# Solid-liquid coexistence from the reflectivity jump

## 1. Result and conventions

A silicon film on oxide is lit by a steady argon-ion laser beam. The beam is wide compared with the melt pattern, so the incident flux is uniform over many solid and liquid regions.

Conventions:

- $I$: incident power per unit film area.
- $R_s$, $R_l$: power reflectances of solid and liquid at the laser wavelength, constant, with $0<R_s<R_l<1$.
- $f$: liquid fraction of the film area.
- $T_m$: melting temperature.
- $Q>0$: heat lost per unit area and time by film at $T_m$, the same for both phases.

The film is opaque: light that is not reflected is absorbed in it. The absorbed fluxes are therefore

$$A_s=I(1-R_s),\qquad A_l=I(1-R_l),\qquad A_s-A_l=I(R_l-R_s)>0 .$$

**Result.** If lateral heat flow averages the absorbed power and keeps the film at $T_m$, then

$$\boxed{\,f=\frac{I(1-R_s)-Q}{I(R_l-R_s)}\,},\qquad \frac{Q}{1-R_s}<I<\frac{Q}{1-R_l}.$$

Two derivations follow. Route A balances the energy of a whole patch and uses no temperature profile. Route B solves the heat equation inside each phase and joins the solutions at the interfaces.

### Model film for the numbers

The melting temperature is an assumed 1700 K. The oxide is 1000 nm thick, has an assumed conductivity of 1.4 W/(m K), and its lower face is held at 1100 K. Heat leaves the film by vertical conduction through the oxide. With oxide thickness $t_{ox}$, conductivity $\kappa_{ox}$ and lower-face temperature $T_b$,

$$g=\frac{\kappa_{ox}}{t_{ox}},\qquad Q=g\,(T_m-T_b).$$

This gives $g=$ 1.40 W/(mm² K) and $Q=$ 840 W/mm².

The assumed reflectances are $R_s=$ 0.35 and $R_l=$ 0.7. All numbers below belong to this model.

## 2. Route A: energy balance of a patch

### Enthalpy of the mixture

Take a patch that contains many solid and liquid regions. Four premises are used:

1. The whole patch is at $T_m$.
2. No net heat crosses its perimeter.
3. The film thickness $d$ and the latent heat per volume $L$ are constant.
4. The energy of the phase boundaries is left out of the model.

At fixed temperature the enthalpy per area can change through melting or freezing alone. Relative to the solid at $T_m$ it is

$$H=Ld\,f .$$

The solid part absorbs $A_s$ on the area fraction $1-f$, and the liquid part absorbs $A_l$ on the fraction $f$. The mean absorbed flux is

$$\bar A(f)=(1-f)A_s+fA_l=I(1-R_s)-fI(R_l-R_s).$$

Lateral conduction moves heat between the regions. Inside the patch these transfers cancel in pairs, since what one region gives another receives. They do not enter the total balance.

### Equation for the liquid fraction

The first law for the patch, at constant pressure, reads

$$Ld\,\frac{df}{dt}=\bar A(f)-Q=I(1-R_s)-Q-I(R_l-R_s)\,f .$$

In the steady state the left side vanishes. Solving for $f$ gives the boxed result.

The fraction must lie between 0 and 1:

- $f>0$ requires $I(1-R_s)>Q$, so $I>Q/(1-R_s)$.
- $f<1$ requires $I(1-R_s)-Q<I(R_l-R_s)$. This is $I(1-R_l)<Q$, so $I<Q/(1-R_l)$.

These are the two ends of the stated interval. Since $R_l>R_s$, the lower end lies below the upper end and the interval is not empty.

### The mixture is reached and held

Call the steady fraction $f_*$. The equation is linear, with solution

$$f(t)=f_*+(f(0)-f_*)\,e^{-t/\tau},\qquad \tau=\frac{Ld}{I(R_l-R_s)} .$$

For $0\le f(0)\le1$ the solution moves monotonically from $f(0)$ to $f_*$ and stays between 0 and 1. The steady mixture is stable against a change of its liquid area.

The sign of the reflectivity jump decides this. Extra liquid raises the mean reflectance, lowers the absorbed power and makes some liquid freeze. With $R_l<R_s$ the exponent would be positive, and a deviation from $f_*$ would grow.

### Numbers for the patch

The coexistence interval of the model runs from 1290 to 2800 W/mm². At $I=$ 1800 W/mm² the fluxes are

- $A_s=$ 1170 W/mm², above $Q$;
- $A_l=$ 540 W/mm², below $Q$.

The liquid fraction is $f=$ 0.5238.

For a film thickness of 500 nm and an assumed latent heat of 4 J/mm³, the relaxation time is $\tau=$ 3170 ns.

### Reading the fraction from the reflected power

The area-averaged reflectance, with reflected powers added, is

$$\bar R=(1-f)R_s+fR_l=R_s+f(R_l-R_s).$$

Inserting $f$ gives

$$\bar R=1-\frac{Q}{I}.$$

Inside the interval, the mean reflectance depends on $Q$ and $I$ but not on $R_s$ or $R_l$ separately. The film adjusts its liquid area until the absorbed flux $I(1-\bar R)$ equals $Q$.

Conversely, a measured $\bar R$ gives the fraction:

$$f=\frac{\bar R-R_s}{R_l-R_s}.$$

| $I$ (W/mm²) | $f$ | $\bar R$ |
|---:|---:|---:|
| 1400 | 0.143 | 0.400 |
| 2200 | 0.766 | 0.618 |
| 2600 | 0.934 | 0.677 |

The response to intensity at fixed $Q$ follows by differentiation:

$$I\frac{df}{dI}=\frac{Q}{I(R_l-R_s)} .$$

At $I=$ 1800 W/mm² this is 1.33. A small relative change of intensity, multiplied by this number, gives the change of $f$.

The liquid fraction climbs most steeply just above the lower end of the coexistence interval and flattens towards the upper end. The figure shows $f$ and $\bar R$ against $I$ at fixed $Q=$ 840 W/mm², $R_s=$ 0.35 and $R_l=$ 0.7, with the film fully solid below the interval and fully liquid above it. Between the two marked intensities, $\bar R$ rises from $R_s$ to $R_l$ as $f$ goes from 0 to 1.

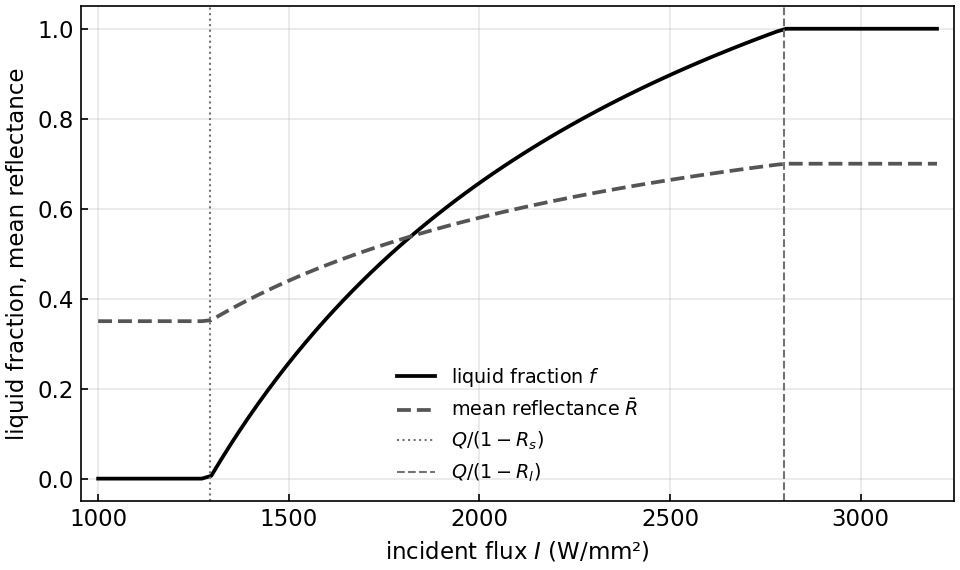

## 3. Route B: heat equation with stationary interfaces

### Stripe pattern

Let the pattern consist of parallel stripes with period $\Lambda$. Its liquid fraction at finite period is called $\varphi$, to be found from the temperature field. The half-widths are

$$a=\frac{\varphi\Lambda}{2}\ \text{(liquid)},\qquad b=\frac{(1-\varphi)\Lambda}{2}\ \text{(solid)}.$$

The temperature is uniform through the film thickness. Write $\theta=T-T_m$. Conduction through the oxide is vertical, so the loss per area is

$$g(T-T_b)=Q+g\theta .$$

Define the surplus of the solid and the deficit of the liquid:

$$P_s=A_s-Q,\qquad P_l=Q-A_l,\qquad P_s+P_l=I(R_l-R_s).$$

With constant conductivities $\kappa_s$ and $\kappa_l$, the steady heat equation in the film is

$$\kappa_l d\,\theta''-g\theta-P_l=0\quad\text{(liquid)},$$

$$\kappa_s d\,\theta''-g\theta+P_s=0\quad\text{(solid)}.$$

Primes denote derivatives across the stripes. The interfaces are at $T_m$, so $\theta=0$ there. They are stationary, so no latent heat is released and the heat flux is continuous.

### Temperature in each phase

Let $x$ be measured from the centre of a liquid stripe and $y$ from the centre of a neighbouring solid stripe. With the lengths

$$\lambda_l=\sqrt{\kappa_l d/g},\qquad \lambda_s=\sqrt{\kappa_s d/g},$$

the symmetric solutions that vanish at the interfaces are

$$\theta_l(x)=-\frac{P_l}{g}\left[1-\frac{\cosh(x/\lambda_l)}{\cosh(a/\lambda_l)}\right],$$

$$\theta_s(y)=\frac{P_s}{g}\left[1-\frac{\cosh(y/\lambda_s)}{\cosh(b/\lambda_s)}\right].$$

Check for the liquid: $\kappa_l d=g\lambda_l^2$, so $\kappa_l d\,\theta_l''=P_l\cosh(x/\lambda_l)/\cosh(a/\lambda_l)$. The term $-g\theta_l$ adds $P_l$ minus the same quotient, and the sum is $P_l$. The solid follows with the opposite sign of the source.

For $P_l,P_s>0$ the liquid interior is below $T_m$ and the solid interior is above it. Heat flows from solid to liquid. The model contains no nucleation inside the stripes.

### Joining the fluxes

Consider the interface at $x=a$, which is also $y=-b$. The heat that enters the liquid, per unit length of interface, is

$$\kappa_l d\,\theta_l'(a)=P_l\lambda_l\tanh\frac{a}{\lambda_l}.$$

The heat that leaves the solid is

$$\kappa_s d\,\theta_s'(-b)=P_s\lambda_s\tanh\frac{b}{\lambda_s}.$$

Continuity gives the equation for $\varphi$:

$$P_l\lambda_l\tanh\frac{\varphi\Lambda}{2\lambda_l}=P_s\lambda_s\tanh\frac{(1-\varphi)\Lambda}{2\lambda_s}.$$

**Existence.** For $P_l,P_s>0$ the left side rises from zero as $\varphi$ goes from 0 to 1, while the right side falls to zero. The two sides cross once. If one of $P_l$, $P_s$ is zero or negative, the other is positive because their sum is positive. The two sides then cannot agree for $0<\varphi<1$. Stationary stripes thus require $A_l<Q<A_s$, which is the stated intensity interval, at every period $\Lambda$.

### Limit of strong lateral averaging

Lateral averaging means that $\Lambda$ is small compared with $\lambda_l$ and $\lambda_s$. Multiply the flux equation by $2/\Lambda$ and let $\Lambda\to0$. Since $\tanh z/z\to1$ for $z\to0$,

$$P_l f=P_s(1-f),\qquad f=\frac{P_s}{P_s+P_l}=\frac{I(1-R_s)-Q}{I(R_l-R_s)} .$$

This is the boxed result again. The conductivities and $g$ have dropped out at fixed $Q$. The first form is a lever rule: the areas of the two phases stand in the inverse ratio of surplus and deficit.

The limit also makes the film isothermal. For real $z$, $\cosh z\le e^{z^2/2}$, hence $1-1/\cosh z\le z^2/2$. The largest deviations, at the stripe centres, obey

$$|\theta_l(0)|\le\frac{P_l a^2}{2\kappa_l d},\qquad \theta_s(0)\le\frac{P_s b^2}{2\kappa_s d}.$$

Both bounds vanish as $\Lambda^2$. What Route A took as a premise, a patch at $T_m$, is here a consequence of the small period.

### First correction at finite period

Use $\tanh z=z-z^3/3+\dots$ and divide the flux equation by $I(R_l-R_s)\Lambda/2$. With $P_s/(P_s+P_l)=f$ and $P_l/(P_s+P_l)=1-f$,

$$(1-f)\varphi\left[1-\frac{\varphi^2\Lambda^2}{12\lambda_l^2}\right]=f(1-\varphi)\left[1-\frac{(1-\varphi)^2\Lambda^2}{12\lambda_s^2}\right].$$

Set $\varphi=f+\delta$ and keep terms up to $\Lambda^2$. The terms in $\delta$ combine with the factor $(1-f)+f=1$, so

$$\delta=\frac{f(1-f)\Lambda^2}{12}\left[\frac{f^2}{\lambda_l^2}-\frac{(1-f)^2}{\lambda_s^2}\right].$$

The shift has a thermal reading. Integrating the heat equation over one period removes the lateral fluxes and leaves

$$A_s-\varphi(A_s-A_l)-Q-g\langle\theta\rangle=0,\qquad \varphi=f-\frac{g\langle\theta\rangle}{I(R_l-R_s)},$$

where $\langle\theta\rangle$ is the mean over the period. A film that is on average warmer than $T_m$ loses more heat and holds less liquid.

### Numbers for the stripes

Assume conductivities of 25 W/(m K) for the solid film and 50 W/(m K) for the liquid, and an assumed period of 2000 nm. The lengths are $\lambda_s=$ 2990 nm and $\lambda_l=$ 4230 nm.

At $I=$ 1800 W/mm²:

| Quantity | Value |
|---|---:|
| $f$, limit of small period | 0.5238 |
| $\varphi$, root of the flux equation | 0.5230 |
| $\delta$, first correction | −8.34 × 10⁻⁴ |
| solid centre above $T_m$ | 2.97 K |
| liquid centre below $T_m$ | 1.63 K |

The finite period changes the fraction by less than one hundredth of its value in this model.

For comparison, set $\theta''=0$, which describes a uniform film of one phase. A fully solid film would settle at $P_s/g=$ 236 K above $T_m$, and a fully liquid film at $P_l/g=$ 214 K below it. Neither uniform state is on its own side of the melting point. The stripes reduce both deviations to the values in the table.

## 4. What each route assumes

**Both routes**

- The laser flux is uniform over the pattern and constant in time.
- The film is opaque, and each region absorbs with the reflectance of its own phase. This is kept when $\Lambda$ is reduced: the limit concerns heat flow, not diffraction.
- $R_s$ and $R_l$ are constant, and $R_l>R_s$.
- At $T_m$ both phases lose the same flux $Q$.
- Melting takes place at one temperature $T_m$, without a shift from interface curvature or interface motion.

**Route A**

- The patch is at $T_m$ throughout, and no net heat crosses its perimeter.
- The steady result needs no law for the loss away from $T_m$, no conductivity and no particular shape of the regions. Areas alone enter.
- The approach to the steady state needs in addition a constant $Ld$ and a patch that stays at $T_m$ while $f$ changes.

**Route B**

- The regions are straight periodic stripes, with uniform temperature through the film thickness.
- The loss is linear in temperature with the same $g$ for both phases, and conduction in the oxide is vertical.
- $\kappa_s$ and $\kappa_l$ are constant within their phases.
- The interfaces are stationary and at $T_m$, and no new phase nucleates inside a stripe.
- The boxed formula needs the further limit $\Lambda/\lambda_s\to0$ and $\Lambda/\lambda_l\to0$. Uniform film temperature is then derived, and the latent heat does not enter.